# Choosing a packet for an untransformed coordinate

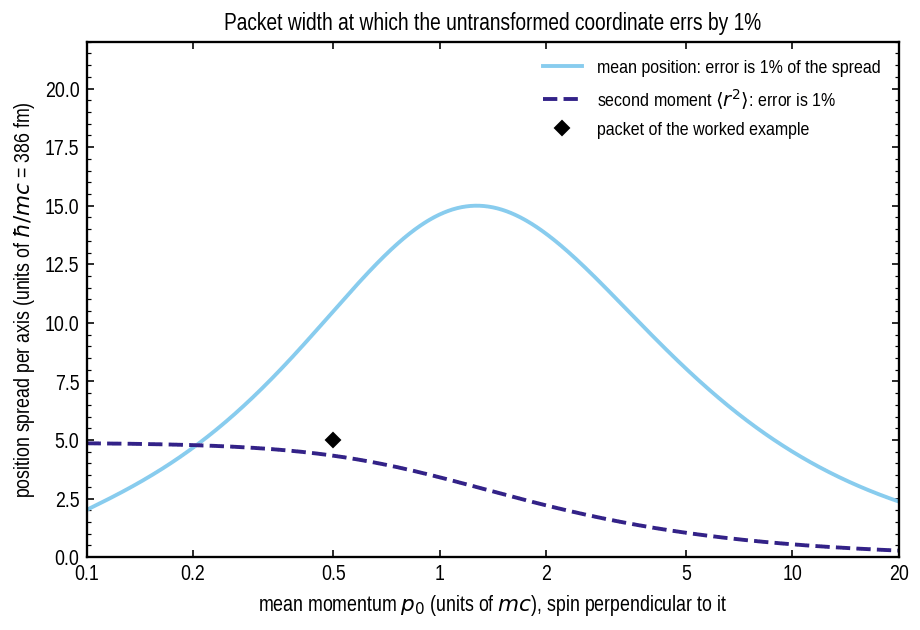

A two-component program follows free, positive-energy electrons. It was obtained by decoupling the Dirac Hamiltonian, but its coordinate $\mathbf r$ was left untransformed. Positions computed with it therefore differ from those of the Dirac density. The mean is displaced sideways, perpendicular to both momentum and spin, by

$$\delta=\frac{p}{2E(E+1)}\,L,\qquad E=\sqrt{1+p^2},$$

for a sharp momentum $p$ in units of $mc$, with $E$ in units of $mc^2$ and $L=\hbar/mc=386$ fm. The second moment $\langle r^2\rangle$ is also wrong, by an amount that depends only weakly on the packet width.

The curves are calculated for Gaussian packets with real momentum amplitude and fixed spin, centred on the origin at the initial time. You may choose the width $s$ (the position spread per axis) and the mean momentum $p_0$. Wide packets need large, expensive grids.

## Exercise

**(a)** The packet marked by the diamond is to supply both the mean position, to within 1% of the spread, and $\langle r^2\rangle$, to within 1%. Which requirement does it meet? Keeping its momentum, choose the smallest width that meets both.

**(b)** Suppose the grid holds no packet wider than the diamond's. Which mean momenta in the plotted range still allow both requirements to be met? Choose a setting for a study that needs a speed above $0.9c$.

**(c)** A scan over the whole plotted momentum range is to use one fixed width, and both tolerances are halved to 0.5%. Choose the width. Which of the two quantities dictates it?

## Solution

**(a)** Widening a packet makes a nearly fixed error smaller in comparison with its size, so a setting is acceptable *above* a curve. The diamond lies above the dashed curve and below the solid one: its second moment passes, its mean position fails.

Move vertically from the diamond to the solid curve. It is reached at about $10.5\,L$, or

$$10.5\times386\text{ fm}\approx4.1\text{ pm}.$$

The width must be roughly doubled, and the mean position alone demands it.

**(b)** Draw a horizontal line through the diamond. The solid curve rises through this line near $p_0=0.2$ and falls back through it near $p_0=9$. The dashed curve stays below the line throughout. There are thus two usable windows, one slow and one fast, with a forbidden band between them.

The speed is $v/c=p_0/\sqrt{1+p_0^2}$, so $v>0.9c$ requires

$$p_0>\frac{0.9}{\sqrt{1-0.81}}\approx2.1.$$

This rules out the slow window. A sound choice is $p_0=10$ with $s=5\,L$, which gives $v\approx0.995c$. The solid curve there stands at about $4.5\,L$, so the displacement is about $0.045\,L$, or 0.9% of the chosen spread.

The slow window has a different limit. To the left of the crossing of the two curves, the dashed one is the higher and almost flat. Slowing the electron further removes the sideways displacement, but hardly changes the error in $\langle r^2\rangle$, which survives even for a packet with zero mean momentum. Less speed therefore buys almost no reduction in width.

**(c)** A single width must clear the highest point of either curve. At 1% tolerance that is the top of the solid curve, at $15\,L$, so the largest displacement is

$$0.01\times15\,L=0.15\,L\approx58\text{ fm}.$$

For packets this wide the momentum spread is small, and the displacement hardly depends on $s$. Halving the tolerance then doubles the width:

$$s\approx\frac{0.15\,L}{0.005}=30\,L\approx11.6\text{ pm}.$$

The second moment scales differently. Its error is nearly constant while $\langle r^2\rangle$ grows as $s^2$, so halving its tolerance raises the required width only by about $\sqrt2$, from just under $5\,L$ to about $7\,L$. The mean position dictates the choice, and its lead grows as the tolerances tighten.

The formula for $\delta$ explains why the costly momenta lie in the middle. For slow electrons $\delta\approx pL/4$, which grows with momentum; for fast ones $\delta\approx L/(2p)$, which shrinks. The scan pays for its passage through the region near $p_0\approx1.3$, where neither limit helps.